\section*{Ring-polymer dynamics: the assumption of a linear operator}

\paragraph{Conventions.}
One particle of mass $m$ has $H=p^2/2m+V(q)$ and inverse temperature $\beta$. For Hermitian operators $B$ and $C$ the Kubo-transformed correlation function is
\begin{equation}
K_{BC}(t)=\frac{1}{\beta Z}\int_0^\beta d\lambda\,
\mathrm{Tr}\!\left[e^{-(\beta-\lambda)H}B\,e^{-\lambda H}C(t)\right],\qquad Z=\mathrm{Tr}\,e^{-\beta H}.
\end{equation}
Means are not subtracted. The ring has $P$ beads of the physical mass $m$, $q_{P+1}=q_1$, and
\begin{equation}
H_P=\sum_{k=1}^P\left[\frac{p_k^2}{2m}+\frac{m\omega_P^2}{2}(q_{k+1}-q_k)^2+V(q_k)\right],\qquad \omega_P=\frac{P}{\beta\hbar}.
\end{equation}
It is sampled at the inverse temperature $\beta_P=\beta/P$ and moves by Hamilton's equations. A position operator $A(q)$ becomes $A_P=P^{-1}\sum_kA(q_k)$, and $K^{P}_{AA}(t)=\langle A_P(0)A_P(t)\rangle$. The functions $V$ and $A$ are taken as smooth, and all averages below as finite.

\paragraph{To the claim: ``the short-time error is $O(t^8)$, $O(t^6)$ or $O(t^4)$''.}
These orders name the first Taylor coefficient that is not matched, for $K_{qq}$, for $K_{vv}$ and for $K_{AA}$ with nonlinear $A$. The matching of the lower coefficients uses $P\to\infty$, because it rests on static averages. The first unmatched coefficient grows with $P$. In the limit of the infinite ring the leading errors are therefore of order $|t|^7$, $|t|^5$ and $|t|^3$, as derived below. The assumption examined here is that $A$ is linear in $q$; dropping it moves the error of a position correlation function from seventh to third order.

\paragraph{To the claim: ``the distribution is conserved and $t=0$ is exact''.}
The density $e^{-\beta_PH_P}$ depends on the conserved energy alone, and Liouville's theorem keeps phase-space volume fixed, so the density is stationary. Its position part is the Trotter form of the quantum Boltzmann distribution. Hence
\begin{equation}
\langle A_PB_P\rangle=\frac1P\sum_{j}\langle A(q_1)B(q_j)\rangle
\end{equation}
is a Riemann sum for the integral over $\lambda$ and tends to $K_{AB}(0)$ as $P\to\infty$.

\paragraph{To the claim: ``the classical limit is exact''.}
Let $\hbar\to0$ at fixed $P$, $\beta$ and $t$. Then $\omega_P\to\infty$ and the beads coincide. The centroid has acceleration $-V'/m$, and its momentum $P^{-1}\sum_kp_k$ has variance $m/\beta$. These are the dynamics and the distribution of one classical particle.

\paragraph{To the step: ``the second derivatives agree''.}
For the quantum function, $\dot B=(i/\hbar)[H,B]$ turns the integrand over $\lambda$ into a total derivative, which gives
\begin{equation}
K_{\dot BC}(0)=\frac{i}{\beta\hbar}\langle[C,B]\rangle .
\label{eq:kubo}
\end{equation}
For the ring, an integration by parts in phase space gives
\begin{equation}
\langle\dot BC\rangle=\frac{1}{\beta_P}\langle\{B,C\}\rangle .
\label{eq:poisson}
\end{equation}
Stationarity gives $K''_{AA}(0)=-K_{\dot A\dot A}(0)$. With $\dot A=(A'p+pA')/2m$, equation (\ref{eq:kubo}) yields
\begin{equation}
K''_{AA}(0)=-\frac{\langle A'^2\rangle}{\beta m}.
\label{eq:second}
\end{equation}
On the ring $\dot A_P=(mP)^{-1}\sum_kA'(q_k)p_k$. The momenta are independent with variance $mP/\beta$, so the same expression follows, with the ring average of $A'^2$. Linearity has not been used yet.

\paragraph{To the next derivative: where linearity enters.}
One more derivative on the ring gives
\begin{equation}
\ddot A_P=\frac1P\sum_k\left[\frac{A''(q_k)\,p_k^2}{m^2}+\frac{A'(q_k)F_k}{m}\right],
\label{eq:addot}
\end{equation}
where $F_k$ is the full force on bead $k$, springs included. For $A=q$ two things happen: $A''=0$ removes the bead kinetic energies, and $A'=1$ lets the spring forces cancel in the sum. What remains is
\begin{equation}
\ddot q_P=-\frac{1}{mP}\sum_kV'(q_k),
\end{equation}
the ring form of the quantum operator $-V'(q)/m$. For nonlinear $A$ neither simplification holds.

The size of the kinetic term follows from its variance at fixed positions. Since $\mathrm{Var}(p_k^2)=2(mP/\beta)^2$,
\begin{equation}
\frac{d^4K^P_{AA}}{dt^4}(0)=\langle\ddot A_P^2\rangle\ \ge\ \frac{2P}{\beta^2m^2}\langle A''^2\rangle .
\label{eq:bound}
\end{equation}
The quantum derivative does not depend on $P$. The two fourth derivatives thus differ for large $P$ whenever $\langle A''^2\rangle>0$.

\paragraph{An explicit coefficient: $A=q^2$.}
The quantum operators are $\dot A=(qp+pq)/m$ and $\ddot A=2p^2/m^2-2qV'/m$. Equation (\ref{eq:kubo}) and the virial theorem $\langle p^2/m\rangle=\langle qV'\rangle$ give
\begin{equation}
\frac{d^4K_{AA}}{dt^4}(0)=\frac{4}{\beta m^2}\left\langle3qV'+q^2V''\right\rangle .
\label{eq:q4}
\end{equation}
For the ring, let $S$ be the spring energy and $U=S+\sum_kV(q_k)$. With $G=\sum_kq_k\,\partial U/\partial q_k$,
\begin{equation}
\dot A_P=\frac{2}{mP}\sum_kq_kp_k,\qquad
\ddot A_P=\frac{2}{mP}\left(\sum_k\frac{p_k^2}{m}-G\right).
\end{equation}
Because $S$ is quadratic, $G$ contains $2S$ and $\sum_kq_k\,\partial G/\partial q_k$ contains $4S$. The ring virial theorem reads $2\langle S\rangle+P\langle qV'\rangle_P=P^2/\beta$. Inserted into (\ref{eq:poisson}), these give
\begin{equation}
\frac{d^4K^P_{AA}}{dt^4}(0)=\frac{4}{\beta m^2}\left[\frac{4P}{\beta}-\langle qV'\rangle_P+\langle q^2V''\rangle_P\right].
\label{eq:r4}
\end{equation}
The static averages converge as $P\to\infty$, so the excess over (\ref{eq:q4}) approaches $(16/\beta m^2)(P/\beta-\langle qV'\rangle)$. It rises linearly with the number of beads. A Taylor series in $t$ cannot be combined term by term with the limit $P\to\infty$ at this order.

\paragraph{Taking the limit first: the ring as a string.}
Label the beads by the imaginary time $\tau$, with spacing $\varepsilon=\beta\hbar/P$. Since $\omega_P\varepsilon=1$, the equations of motion become
\begin{equation}
\frac{\partial^2q}{\partial t^2}=\frac{\partial^2q}{\partial\tau^2}-\frac{V'(q)}{m}.
\end{equation}
Signals run along the ring at unit speed. At any one time the velocities are Gaussian, independent of the positions, and
\begin{equation}
\langle v(\tau)v(\tau')\rangle=\frac{\hbar}{m}\,\delta(\tau-\tau').
\end{equation}
The spring weight $\exp[-m(q_{k+1}-q_k)^2/2\hbar\varepsilon]$ gives position increments of variance $\hbar s/m$ over a short distance $s$. For $0<t<\beta\hbar/2$, d'Alembert's formula reads
\begin{equation}
q(\tau',t)=\frac{q(\tau'+t)+q(\tau'-t)}{2}+\frac12\int_{\tau'-t}^{\tau'+t}v(s)\,ds+O(t^2).
\label{eq:dalembert}
\end{equation}
The $O(t^2)$ part comes from $V'$. Its effect on the averages below is also $O(t^2)$.

\paragraph{The first correction, derived.}
Write $K^\infty$ for the infinite ring. Its second derivative is
\begin{equation}
-\frac{d^2K^{\infty}_{AA}}{dt^2}=\frac{1}{(\beta\hbar)^2}\oint\! d\tau\oint\! d\tau'\,
\left\langle A'(q)v\big|_{\tau,0}\;A'(q)v\big|_{\tau',t}\right\rangle .
\end{equation}
For Gaussian noise, $\langle v(\tau)\,\Phi\rangle=(\hbar/m)\langle\delta \Phi/\delta v(\tau)\rangle$. The derivative acts on two factors at time $t$.

(i) Acting on $v(\tau',t)$ it selects $\tau'=\tau\pm t$, each with weight $1/2$. By (\ref{eq:dalembert}),
\begin{equation}
q(\tau-t,t)-q(\tau,0)=\frac{q(\tau-2t)-q(\tau)}{2}+\frac12\int_{\tau-2t}^{\tau}v\,ds+O(t^2),
\end{equation}
whose variance is $\hbar t/m$ to first order. The two positions have the same distribution, by stationarity. Hence the average of the product of the two $A'$ is $\langle A'^2\rangle$ minus half the mean square of their difference:
\begin{equation}
\langle A'^2\rangle-\frac{\hbar t}{2m}\langle A''^2\rangle+o(t).
\end{equation}

(ii) Acting on $A'(q(\tau',t))$ it gives $\tfrac12A''$ for $|\tau'-\tau|<t$ and leaves a factor $v(\tau',t)$. This velocity is white noise with respect to the positions at time $t$. It is correlated with $q(\tau,0)$, because running (\ref{eq:dalembert}) backwards gives $\delta q(\tau,0)/\delta v(\tau',t)=-1/2$ to leading order. The contribution is
\begin{equation}
\frac12\,(2t)\left(-\frac{\hbar}{2m}\right)\langle A''^2\rangle=-\frac{\hbar t}{2m}\langle A''^2\rangle .
\end{equation}
Both parts carry the factor $1/(\beta m)$. Their sum is
\begin{equation}
-\frac{d^2K^{\infty}_{AA}}{dt^2}=\frac{1}{\beta m}\left[\langle A'^2\rangle-\frac{\hbar|t|}{m}\langle A''^2\rangle\right]+o(t).
\end{equation}
The quantum function has an even Taylor expansion whose first two coefficients agree with those of the ring. Two integrations give the correction:
\begin{equation}
\boxed{K^{\infty}_{AA}(t)-K_{AA}(t)=\frac{\hbar\,\langle A''^2\rangle}{3!\,\beta m^2}\,|t|^3+o(|t|^3)}
\label{eq:main}
\end{equation}
It is positive: just after $t=0$ the ring function lies above the quantum one.

\paragraph{How the cubic and quartic laws meet.}
For $A=q^2$ the large-$P$ part of (\ref{eq:r4}) contributes $2Pt^4/3\beta^2m^2$, while (\ref{eq:main}) gives $2\hbar|t|^3/3\beta m^2$. They are equal at $t=\beta\hbar/P$, the time a signal needs to pass from one bead to the next. The quartic law belongs to times far below this spacing. The cubic law requires $\beta\hbar/P\ll t$, with $t$ still short enough for the leading term to represent the expansion.

The more beads the ring has, the earlier its curve climbs to the level of the cubic law, while the quantum curve stays well below that level. Plotted is what remains of $K_{AA}(t)-K_{AA}(0)$ after each function's own quadratic term is removed, divided by $t^3$, for $A=q^2$ in the harmonic potential $V=q^2/2$ with $\hbar=m=\beta=1$. On this scale a quartic law is proportional to $t$ and a cubic law is constant.

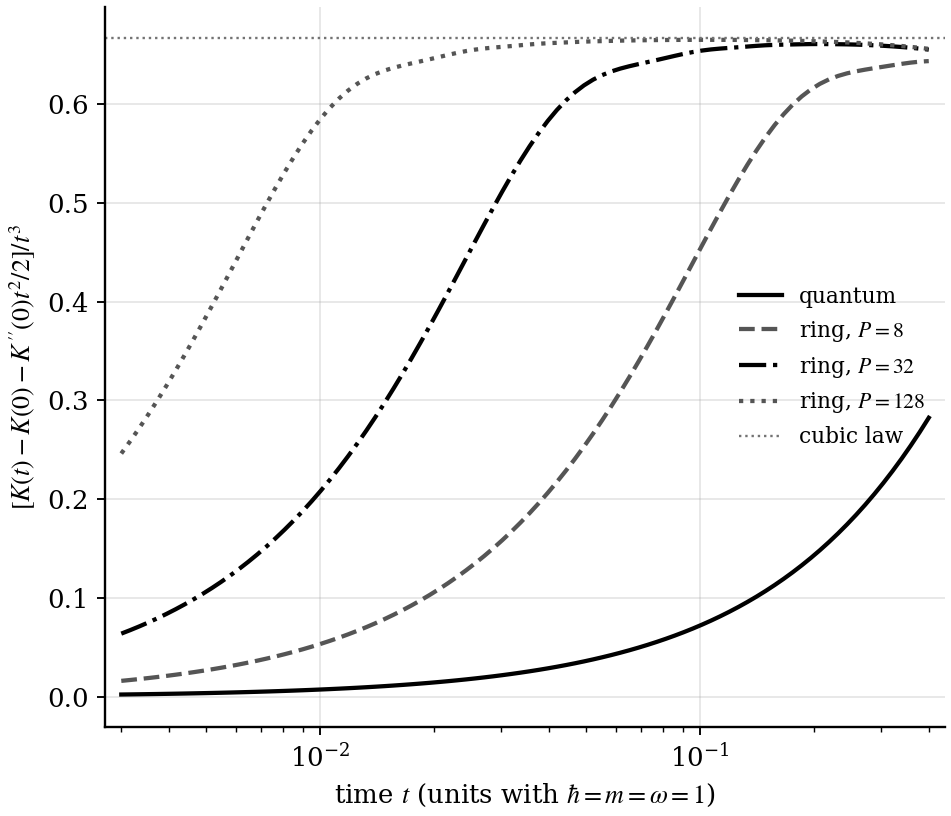

\paragraph{To the claim: ``linear operators do better''.}
For $A=q$ the coefficient in (\ref{eq:main}) vanishes. The next nonzero term follows without a new calculation. Both in quantum mechanics and on the ring, $\ddot q$ is represented by $-V'/m$, so
\begin{equation}
\frac{d^4K_{qq}}{dt^4}=\frac{K_{V'V'}(t)}{m^2}
\end{equation}
holds for each. Now (\ref{eq:main}) applies to the operator $A=V'$. Four integrations, with the lower coefficients matched, give
\begin{equation}
K^{\infty}_{qq}(t)-K_{qq}(t)=\frac{\hbar\,\langle V'''^2\rangle}{7!\,\beta m^4}\,|t|^7+o(|t|^7).
\label{eq:seven}
\end{equation}
Since $K_{vv}=-K''_{qq}$, the velocity error is $-\hbar\langle V'''^2\rangle|t|^5/(5!\,\beta m^4)$ to leading order. At finite $P$, the bound (\ref{eq:bound}) with $A=V'$ shows the same linear growth in the $t^8$ coefficient of $K_{qq}$.

\paragraph{To the claim: ``harmonic potentials are exact''.}
For $V=m\omega^2q^2/2$ and $A=q$, both functions obey $K''=-\omega^2K$ with $K'(0)=0$. Equation (\ref{eq:second}) fixes the amplitude, so $K_{qq}=\cos(\omega t)/(\beta m\omega^2)$ for both, at every $P$. With $A=q^2$ in the same potential, (\ref{eq:main}) gives the nonzero error $2\hbar|t|^3/3\beta m^2$. A harmonic potential does not replace the linearity of the operator.

\paragraph{Size for a quartic oscillator.}
In reduced units $\hbar=m=1$, take $V=q^4/4$ and $A=q^2$. Then $A''=2$ and
\begin{equation}
K^{\infty}_{AA}(t)=K_{AA}(0)-\frac{2\langle q^2\rangle}{\beta}t^2+\frac{2}{3\beta}|t|^3+o(|t|^3).
\end{equation}
The cubic coefficient does not depend on the potential. Its share of the quadratic decay is $|t|/(3\langle q^2\rangle)$. The averages follow from the matrix exponential of $H$ in an oscillator basis. The table evaluates the leading terms at $t=$ 0.1; the fluctuation is $K_{AA}(0)-\langle q^2\rangle^2$.

\begin{center}
\begin{tabular}{lrr}
\hline
 & $\beta=1$ & $\beta=8$\\
\hline
$\langle q^2\rangle$ & 0.697 & 0.456\\
Fluctuation of $q^2$ & 0.476 & 0.0346\\
Cubic coefficient $2/(3\beta)$ & 0.667 & 0.0833\\
Cubic term at the chosen $t$ & 6.67 × 10⁻⁴ & 8.33 × 10⁻⁵\\
Cubic/quadratic term, per cent & 4.78 & 7.31\\
Cubic term/fluctuation, per cent & 0.140 & 0.241\\
\hline
\end{tabular}
\end{center}

Cooling from $\beta=1$ to $\beta=8$ lowers the cubic coefficient by the factor 8. Both relative measures nevertheless rise: the quadratic decay and the fluctuation shrink more than the correction does. These entries describe the infinite ring. At the chosen time the condition $\beta/P\ll t$ means a bead number far above 10 at $\beta=1$ and far above 80 at $\beta=8$.

For the linear operator in the same potential, $V'''=6q$. Equation (\ref{eq:seven}) then gives a leading error of 4.98 × 10⁻¹⁰ at $\beta=1$ and 4.07 × 10⁻¹¹ at $\beta=8$ for the same $t$. Relative to $K_{qq}(0)$ these are 8.08 × 10⁻¹⁰ and 3.89 × 10⁻¹⁰. At this time, the leading error relative to the initial fluctuation is thus smaller for $q$ than for $q^2$ at both temperatures.